# The Czjzek distribution of field gradients in a disordered solid

In a disordered solid the electric field gradient differs from site to site, so the quadrupolar coupling constant $C_Q$ and the asymmetry parameter $\eta$ of a given isotope are random variables. I derive their joint distribution, the Czjzek distribution, from two premises about the gradient tensor. From it I obtain the distributions of the quadrupolar product, of the asymmetry and of the second-order shift of the central transition.

## 1. Conventions and premises

I consider a nucleus of spin $I\ge 1$ and quadrupole moment $eQ$. The field gradient $V_{ab}$ is the matrix of second derivatives, at the nucleus, of the electrostatic potential of the surrounding charges. It is symmetric and, by Laplace's equation, traceless. I work with the coupling tensor $\mathsf C=eQ\,\mathsf V/h$, which has the dimension of frequency. With dimensionless spin operators the quadrupolar Hamiltonian is

$$\frac{H_Q}{h}=k\sum_{a,b}C_{ab}I_aI_b,\qquad k=\frac{1}{2I(2I-1)}. \tag{1}$$

The axes $x,y,z$ are fixed in the laboratory, and $X,Y,Z$ are the principal axes of a site. I order the principal values so that $|\lambda_Z|\ge|\lambda_Y|\ge|\lambda_X|$ and define

$$C_Q=\lambda_Z,\qquad \eta=\frac{\lambda_X-\lambda_Y}{\lambda_Z}.$$

Because the trace vanishes,

$$\lambda_X=-\tfrac12C_Q(1-\eta),\qquad \lambda_Y=-\tfrac12C_Q(1+\eta),\qquad \lambda_Z=C_Q, \tag{2}$$

and the ordering is equivalent to $0\le\eta\le1$. I keep the sign of $C_Q$, so it ranges over the whole real line. The quadrupolar product is the non-negative quantity

$$P_Q=|C_Q|\sqrt{1+\eta^2/3}.$$

Angle brackets denote averages over the sites. My premises about this ensemble are the following.

1. **Isotropy.** For every fixed rotation $\mathsf R$, the tensors $\mathsf C$ and $\mathsf R\mathsf C\mathsf R^{T}$ have the same distribution.
2. **Gaussian statistics.** The components of $\mathsf C$ in the laboratory frame are jointly Gaussian, and they do not all have zero variance.

## 2. Five coordinates for the tensor

A symmetric traceless $3\times3$ matrix has five free components. I choose them as

$$u_1=C_{zz},\quad u_2=\frac{C_{xx}-C_{yy}}{\sqrt3},\quad u_3=\frac{2C_{xy}}{\sqrt3},\quad u_4=\frac{2C_{xz}}{\sqrt3},\quad u_5=\frac{2C_{yz}}{\sqrt3}.$$

The remaining diagonal elements are then $C_{xx}=-\tfrac12u_1+\tfrac{\sqrt3}{2}u_2$ and $C_{yy}=-\tfrac12u_1-\tfrac{\sqrt3}{2}u_2$. The squares of the three diagonal elements add up to $\tfrac32(u_1^2+u_2^2)$, and the squares of the six off-diagonal elements add up to $\tfrac32(u_3^2+u_4^2+u_5^2)$. Hence $\sum_i u_i^2=\tfrac23\operatorname{Tr}\mathsf C^2$.

The trace does not depend on the frame, so I may evaluate it with the principal values (2). They give $\operatorname{Tr}\mathsf C^2=\tfrac32C_Q^2(1+\eta^2/3)$, and therefore

$$\sum_{i=1}^5u_i^2=C_Q^2\left(1+\frac{\eta^2}{3}\right)=P_Q^2. \tag{3}$$

Thus $P_Q$ is the length of the five-dimensional vector $\mathbf u$. A rotation of the tensor acts linearly on $\mathbf u$ and preserves this length. It is therefore an orthogonal transformation of $\mathbf u$ and preserves the volume element $d^5u$.

## 3. Isotropy fixes the means and covariances

By the first premise, any average is unchanged when I rotate all the tensors together. A few particular rotations determine all first and second moments.

**Half-turns about the axes.** These leave $u_1$ and $u_2$ unchanged. The half-turn about $z$ reverses $u_4$ and $u_5$, that about $x$ reverses $u_3$ and $u_4$, and that about $y$ reverses $u_3$ and $u_5$. An average that equals its own negative is zero. So the means of $u_3,u_4,u_5$ vanish, as do the averages of their products with $u_1$ and $u_2$. For each pair among $u_3,u_4,u_5$ there is a half-turn that reverses one member and keeps the other, so these cross moments vanish too.

**A quarter-turn about $z$.** This exchanges $C_{xx}$ and $C_{yy}$. It reverses $u_2$ and keeps $u_1$, so $\langle u_2\rangle=0$ and $\langle u_1u_2\rangle=0$.

**A cyclic permutation of the axes.** This is a rotation by $2\pi/3$ about the body diagonal. It shows that the three diagonal elements have equal means, and since their sum is zero, $\langle u_1\rangle=0$. It also permutes the off-diagonal elements, so $\langle u_3^2\rangle=\langle u_4^2\rangle=\langle u_5^2\rangle$. Finally it gives $\langle C_{xx}^2\rangle=\langle C_{zz}^2\rangle$, which reads

$$\tfrac14\langle u_1^2\rangle+\tfrac34\langle u_2^2\rangle=\langle u_1^2\rangle,$$

so that $\langle u_2^2\rangle=\langle u_1^2\rangle$.

**A turn by $\pi/4$ about $z$.** This takes $C_{xy}$ into $\pm\tfrac12(C_{xx}-C_{yy})$, that is, $u_3$ into $\pm u_2$. Hence $\langle u_3^2\rangle=\langle u_2^2\rangle$.

Collecting these results, I have

$$\langle u_i\rangle=0,\qquad \langle u_iu_j\rangle=\sigma^2\delta_{ij}. \tag{4}$$

This defines my width parameter: $\sigma$ is the standard deviation of the laboratory component $C_{zz}$. In deriving (4) I used isotropy and the existence of second moments, but not the Gaussian form.

Now I use the second premise. A joint Gaussian distribution is determined by its means and covariances, and its uncorrelated components are independent. The five $u_i$ are therefore independent, with the density

$$g(\mathbf u)=\frac{1}{(2\pi\sigma^2)^{5/2}}\exp\left(-\frac{P_Q^2}{2\sigma^2}\right), \tag{5}$$

where I have used (3) in the exponent.

## 4. The volume element in principal-axis variables

To pass from $\mathbf u$ to $C_Q$, $\eta$ and three orientation angles, I need the Jacobian. I write $\mathsf C=\mathsf R\Lambda\mathsf R^T$, where $\Lambda=\operatorname{diag}(\lambda_X,\lambda_Y,\lambda_Z)$ and the columns of the rotation $\mathsf R$ are the principal axes. Differentiating $\mathsf R^T\mathsf R=1$ shows that $d\Omega=\mathsf R^Td\mathsf R$ is antisymmetric. Its three independent elements are, up to sign, the infinitesimal angles of rotation about the principal axes. Differentiating $\mathsf C$ then gives

$$\mathsf R^T\,d\mathsf C\,\mathsf R=d\Lambda+d\Omega\,\Lambda-\Lambda\,d\Omega .$$

The diagonal elements of the right side are $d\lambda_a$, and the off-diagonal elements are $(\lambda_b-\lambda_a)\,d\Omega_{ab}$. Changes of the principal values and changes of orientation thus fall into separate blocks.

Since rotations preserve $d^5u$, I may compute the volume from the coordinates $du_i'$ of this rotated increment. The diagonal block gives

$$du_1'=dC_Q,\qquad du_2'=\frac{\eta\,dC_Q+C_Q\,d\eta}{\sqrt3},$$

with a determinant of magnitude $|C_Q|/\sqrt3$. The off-diagonal block gives

$$du_3'=\tfrac{2}{\sqrt3}(\lambda_Y-\lambda_X)\,d\Omega_{XY},\quad du_4'=\tfrac{2}{\sqrt3}(\lambda_Z-\lambda_X)\,d\Omega_{XZ},\quad du_5'=\tfrac{2}{\sqrt3}(\lambda_Z-\lambda_Y)\,d\Omega_{YZ}.$$

From (2), the three differences are

$$\lambda_Y-\lambda_X=-C_Q\eta,\qquad \lambda_Z-\lambda_X=\tfrac12C_Q(3-\eta),\qquad \lambda_Z-\lambda_Y=\tfrac12C_Q(3+\eta).$$

Their product has magnitude $\tfrac94|C_Q|^3\eta(1-\eta^2/9)$. I multiply the two blocks, noting that $\tfrac{1}{\sqrt3}\left(\tfrac{2}{\sqrt3}\right)^3\tfrac94=2$, and find

$$d^5u=2\,C_Q^4\,\eta\left(1-\frac{\eta^2}{9}\right)dC_Q\,d\eta\,d^3\Omega, \tag{6}$$

where $d^3\Omega$ is the volume element formed from the three $d\Omega_{ab}$.

Next I need the total volume of orientations. With Euler angles, $\mathsf R=\mathsf R_z(\alpha)\mathsf R_y(\beta)\mathsf R_z(\gamma)$, the infinitesimal rotations about $X$, $Y$ and $Z$ are

$$\sin\gamma\,d\beta-\sin\beta\cos\gamma\,d\alpha,\qquad \cos\gamma\,d\beta+\sin\beta\sin\gamma\,d\alpha,\qquad d\gamma+\cos\beta\,d\alpha .$$

Their determinant has magnitude $\sin\beta$, so $d^3\Omega=\sin\beta\,d\alpha\,d\beta\,d\gamma$. The integral over $0\le\alpha,\gamma<2\pi$ and $0\le\beta\le\pi$ is $8\pi^2$.

This integral counts each tensor more than once. For $C_Q\ne0$ and $0<\eta<1$ the ordering convention labels the principal values uniquely, but each principal axis is fixed up to its sign. Of the eight choices of signs, four give a right-handed frame, so four rotations describe the same tensor. The excluded tensors, with $C_Q=0$, $\eta=0$ or $\eta=1$, form a set of zero volume and carry no probability. The distinct orientations therefore have the volume $8\pi^2/4=2\pi^2$.

## 5. The joint distribution

The density (5) does not depend on orientation, so integrating over the angles multiplies it by $2\pi^2$. Together with the factor 2 in (6), the constant becomes

$$\frac{2\cdot2\pi^2}{(2\pi\sigma^2)^{5/2}}=\frac{1}{\sqrt{2\pi}\,\sigma^5}.$$

For any ensemble that satisfies the two premises I thus obtain the Czjzek distribution,

$$\boxed{p(C_Q,\eta)=\frac{C_Q^4\,\eta}{\sqrt{2\pi}\,\sigma^5}\left(1-\frac{\eta^2}{9}\right)\exp\left[-\frac{C_Q^2(1+\eta^2/3)}{2\sigma^2}\right]} \tag{7}$$

for $-\infty<C_Q<\infty$ and $0\le\eta\le1$. It is even in $C_Q$, so both signs are equally probable, and the density of $(|C_Q|,\eta)$ is twice (7).

The density (5) is largest at the zero tensor, yet (7) vanishes at $C_Q=0$ and at $\eta=0$. Both zeros come from the volume element (6). When two principal values coincide, a rotation about the third axis leaves the tensor unchanged and sweeps out no volume, which produces the factor $\eta$. The factor $C_Q^4$ is the radial factor of a five-dimensional volume.

## 6. The quadrupolar product and the asymmetry

I abbreviate $a=1+\eta^2/3$, which runs from 1 to $4/3$. At fixed $\eta$ I substitute $|C_Q|=P_Q/\sqrt a$, so that $C_Q^4\,d|C_Q|=a^{-5/2}P_Q^4\,dP_Q$, and I add the contributions of the two signs. The density of $(P_Q,\eta)$ then factorises as $p_P(P_Q)\,p_\eta(\eta)$, with

$$p_P(P_Q)=\sqrt{\frac2\pi}\,\frac{P_Q^4}{3\sigma^5}\exp\left(-\frac{P_Q^2}{2\sigma^2}\right), \tag{8}$$

$$p_\eta(\eta)=\frac{3\eta\,(1-\eta^2/9)}{(1+\eta^2/3)^{5/2}}. \tag{9}$$

I show below that each factor integrates to one. It follows that $P_Q$ and $\eta$ are statistically independent, and that the distribution of $\eta$ does not depend on $\sigma$.

### The quadrupolar product

The substitution $t=P_Q^2/2\sigma^2$ turns the moments of (8) into gamma functions:

$$\langle P_Q^n\rangle=(2\sigma^2)^{n/2}\,\frac{\Gamma\!\left(\frac{n+5}{2}\right)}{\Gamma\!\left(\frac52\right)},\qquad \Gamma\!\left(\tfrac52\right)=\tfrac34\sqrt\pi .$$

The case $n=0$ confirms the normalisation. The cases $n=1,2,4$ give

$$\langle P_Q\rangle=\frac83\sqrt{\frac2\pi}\,\sigma,\qquad \langle P_Q^2\rangle=5\sigma^2,\qquad \langle P_Q^4\rangle=35\sigma^4. \tag{10}$$

The mean square agrees with (3) and (4), where each of five components contributes $\sigma^2$. The logarithmic derivative of (8) is $4/P_Q-P_Q/\sigma^2$. It changes sign once, from positive to negative, so the mode is $P_Q=2\sigma$.

Two integrations by parts give the fraction of sites with $P_Q\le y\sigma$:

$$G(y)=\operatorname{erf}\left(\frac{y}{\sqrt2}\right)-\sqrt{\frac2\pi}\;y\left(1+\frac{y^2}{3}\right)e^{-y^2/2}. \tag{11}$$

### The asymmetry

Since $da=\tfrac23\eta\,d\eta$ and $1-\eta^2/9=(4-a)/3$, equation (9) becomes

$$p_\eta\,d\eta=\tfrac32(4-a)\,a^{-5/2}\,da. \tag{12}$$

An antiderivative is $3a^{-1/2}-4a^{-3/2}$, which equals $-1$ at $a=1$. With $4-3a=1-\eta^2$, the fraction of sites with asymmetry below $\eta$ is

$$F(\eta)=1-\frac{1-\eta^2}{(1+\eta^2/3)^{3/2}}. \tag{13}$$

Here $F(1)=1$. Both factors are thus normalised, which confirms the constant that I obtained in (7) by counting orientations.

An integration by parts gives the mean as the integral of $1-F=4a^{-3/2}-3a^{-1/2}$:

$$\langle\eta\rangle=\left[\frac{4\eta}{\sqrt a}-3\sqrt3\,\operatorname{arsinh}\frac{\eta}{\sqrt3}\right]_0^1=2\sqrt3-\frac{3\sqrt3}{2}\ln3 .$$

Its value is 0.610. For the mode I differentiate (9):

$$\frac{dp_\eta}{d\eta}=\frac{27-45\eta^2+2\eta^4}{9\,a^{7/2}}.$$

The numerator falls monotonically from a positive value at $\eta=0$ to a negative value at $\eta=1$. Its zero in this interval, at $\eta^2=\tfrac14\left(45-3\sqrt{201}\right)$, is therefore the maximum, and the most probable asymmetry is 0.785.

## 7. Moments of the coupling constant

Unlike $P_Q$, the coupling constant is not independent of $\eta$: at fixed asymmetry its mean square is $5\sigma^2/a$. Its overall moments follow from $|C_Q|=P_Q\,a^{-1/2}$, whose two factors are independent. Using (12), I find

$$\langle a^{-1/2}\rangle=\frac32\left[\frac1a-\frac{2}{a^2}\right]_1^{4/3}=\frac{15}{16},\qquad \langle a^{-1}\rangle=\left[a^{-3/2}-\frac{12}{5}a^{-5/2}\right]_1^{4/3}=\frac75-\frac{3\sqrt3}{10}.$$

Multiplying by the moments (10) gives

$$\langle|C_Q|\rangle=\frac52\sqrt{\frac2\pi}\,\sigma,\qquad \langle C_Q^2\rangle=\left(7-\frac{3\sqrt3}{2}\right)\sigma^2. \tag{14}$$

The ratio of the standard deviation of $|C_Q|$ to its mean is therefore 0.326, whatever the value of $\sigma$. Under the two premises a single parameter sets both the size of the couplings and their spread.

## 8. The shift of the central transition

To connect $\sigma$ with a spectrum I add three premises. The spin is half-integer, with $I\ge\tfrac32$. The Zeeman Hamiltonian is $H_Z/h=-\nu_0I_z$, with the same Larmor frequency $\nu_0$ at every site and the sense of $z$ along the field axis chosen so that $\nu_0>0$. The quadrupolar matrix elements are small compared with $h\nu_0$, and I work to second order in them.

In terms of the $u_i$ and $I_\pm=I_x\pm iI_y$, the Hamiltonian (1) is

$$\frac{H_Q}{h}=\frac{k}{2}u_1\left[3I_z^2-I(I+1)\right]+\frac{\sqrt3\,k}{4}\left[(u_4-iu_5)(I_+I_z+I_zI_+)+(u_2-iu_3)I_+^2+\text{h.c.}\right],$$

where h.c. is the Hermitian conjugate. The first term is equal for $m=\pm\tfrac12$, so the central transition between these levels has no first-order shift. The second-order shift of level $m$, in frequency units, is

$$\epsilon_m=\sum_{m'\ne m}\frac{|\langle m'|H_Q/h|m\rangle|^2}{\nu_0\,(m'-m)}.$$

I put $A=I(I+1)-\tfrac34$ and use $|\langle m+1|I_+|m\rangle|^2=I(I+1)-m(m+1)$. The operator $I_+I_z+I_zI_+$ carries the extra factor $2m+1$. Its squared matrix element is therefore four times $A$ between $\tfrac12$ and $\tfrac32$, and zero between $-\tfrac12$ and $\tfrac12$. The squared matrix element of $I_+^2$ is $A(A-3)$ between $\tfrac12$ and $\tfrac52$, and $A(A+1)$ between $-\tfrac32$ and $\tfrac12$. Hence

$$\epsilon_{1/2}=\frac{3k^2}{4\nu_0}\left[A\,(u_4^2+u_5^2)+\frac{A(A-3)-A(A+1)}{8}\,(u_2^2+u_3^2)\right].$$

For $m=-\tfrac12$ the same squared elements occur with denominators of opposite sign, so $\epsilon_{-1/2}=-\epsilon_{1/2}$. The level $m=-\tfrac12$ is the upper one, and the transition is displaced from $\nu_0$ by

$$\Delta\nu=-2\epsilon_{1/2}=\frac{3k^2A}{4\nu_0}\left[u_2^2+u_3^2-2(u_4^2+u_5^2)\right]. \tag{15}$$

I define the isotropic shift of a site as the average of (15) over all orientations of its tensor. A fixed tensor with uniformly random orientation is itself an isotropic ensemble. The argument of section 3 applies to it, and with (3) each $u_i^2$ averages to $P_Q^2/5$. The bracket in (15) then averages to $-\tfrac25P_Q^2$, and

$$\Delta\nu_{\rm iso}=-b\,\frac{P_Q^2}{\nu_0},\qquad b=\frac{3k^2A}{10}=\frac{3}{40}\,\frac{I(I+1)-\frac34}{I^2(2I-1)^2}. \tag{16}$$

The isotropic shift depends on the site through $P_Q$, so (8) determines its distribution. I write $\Delta\nu_{\rm iso}=-s\,\nu_s$, with $s=P_Q^2/\sigma^2$ and the scale $\nu_s=b\sigma^2/\nu_0$. By (8), the density of $s$ is proportional to $s^{3/2}e^{-s/2}$, which peaks at $s=3$. By (10), $s$ has mean 5 and variance $35-25=10$. For the isotropic shift I therefore obtain

$$\text{mean}=-5\nu_s,\qquad \text{mode}=-3\nu_s,\qquad \text{standard deviation}=\sqrt{10}\,\nu_s. \tag{17}$$

## 9. Illustration: $^{91}$Zr in yttria-stabilised zirconia

I model the zirconium sites of a gate-oxide film of yttria-stabilised zirconia as an ensemble that obeys the premises of sections 1 and 8. The assumed parameters of this model are a spin $I$ of 2.5 for $^{91}$Zr, a width $\sigma$ of 8 MHz and a Larmor frequency $\nu_0$ of 75 MHz. The results are those of the model, not measured properties of the material.

For this spin $k$ is 0.0500 and $A$ is 8, so $b$ is 0.00600 and the scale $\nu_s$ is 5.12 kHz. Equations (10), (11), (14) and (17) then give these values.

| Quantity | Value |
|---|---|
| Most probable $P_Q$ | 16 MHz |
| Mean of $P_Q$ | 17.0 MHz |
| Root mean square of $P_Q$ | 17.9 MHz |
| Lower quartile of $P_Q$, from $G=1/4$ | 13.1 MHz |
| Upper quartile of $P_Q$, from $G=3/4$ | 20.6 MHz |
| Mean of $\lvert C_Q\rvert$ | 16.0 MHz |
| Standard deviation of $\lvert C_Q\rvert$ | 5.20 MHz |
| Mean isotropic shift | −25.6 kHz |
| Most probable isotropic shift | −15.4 kHz |
| Standard deviation of the isotropic shift | 16.2 kHz |

Although every laboratory component of the gradient averages to zero, the fraction of sites with $P_Q$ below $\sigma$ is $G(1)$, or 3.74 %. By (13), 66.5 % of the sites have $\eta>1/2$. The most probable quadrupolar product of the model film is 16 MHz, and the mean frequency of its central transition lies 25.6 kHz below the Larmor frequency.

Compared with the density (8) of $P_Q$, the density of $|C_Q|$, which is twice (7) integrated over $\eta$, is slightly narrower and lies at lower values, as the figure shows for the model film with $\sigma$ of 8 MHz. The displacement follows from $|C_Q|=P_Q/\sqrt{1+\eta^2/3}$, and the marked means are 17.0 MHz for $P_Q$ and 16.0 MHz for $|C_Q|$. Both curves rise from zero as the fourth power, so sites with weak coupling are rare.

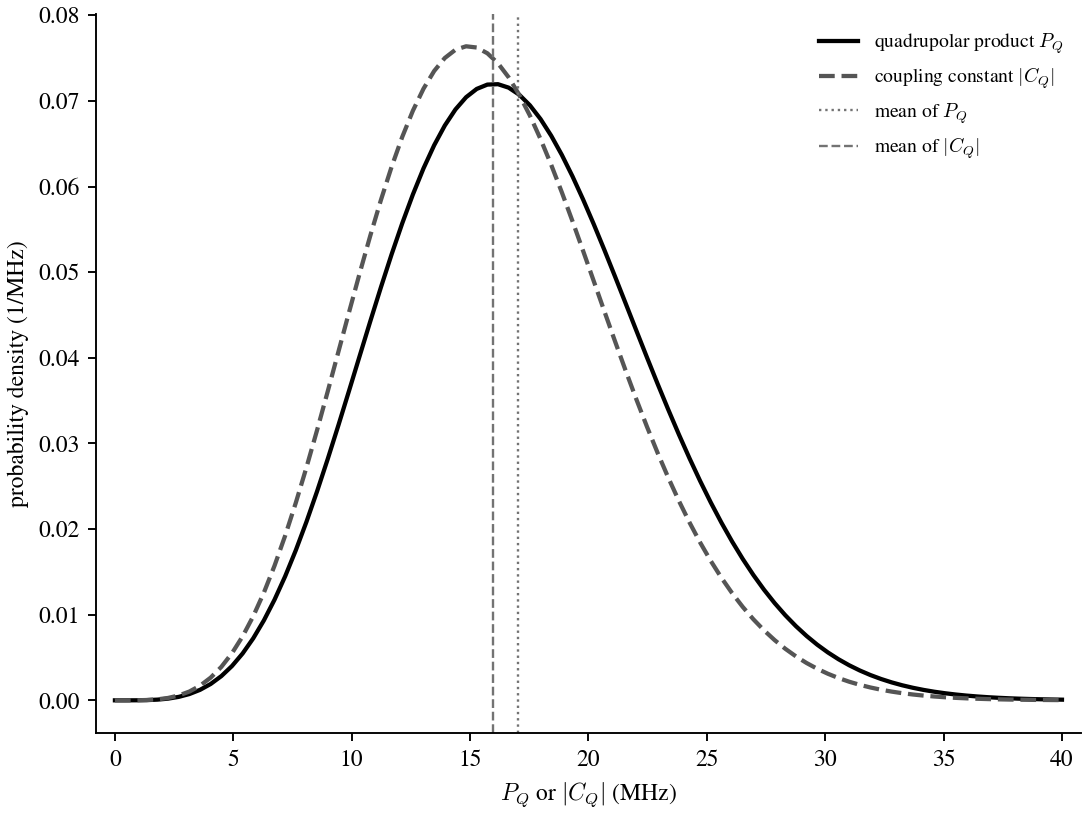

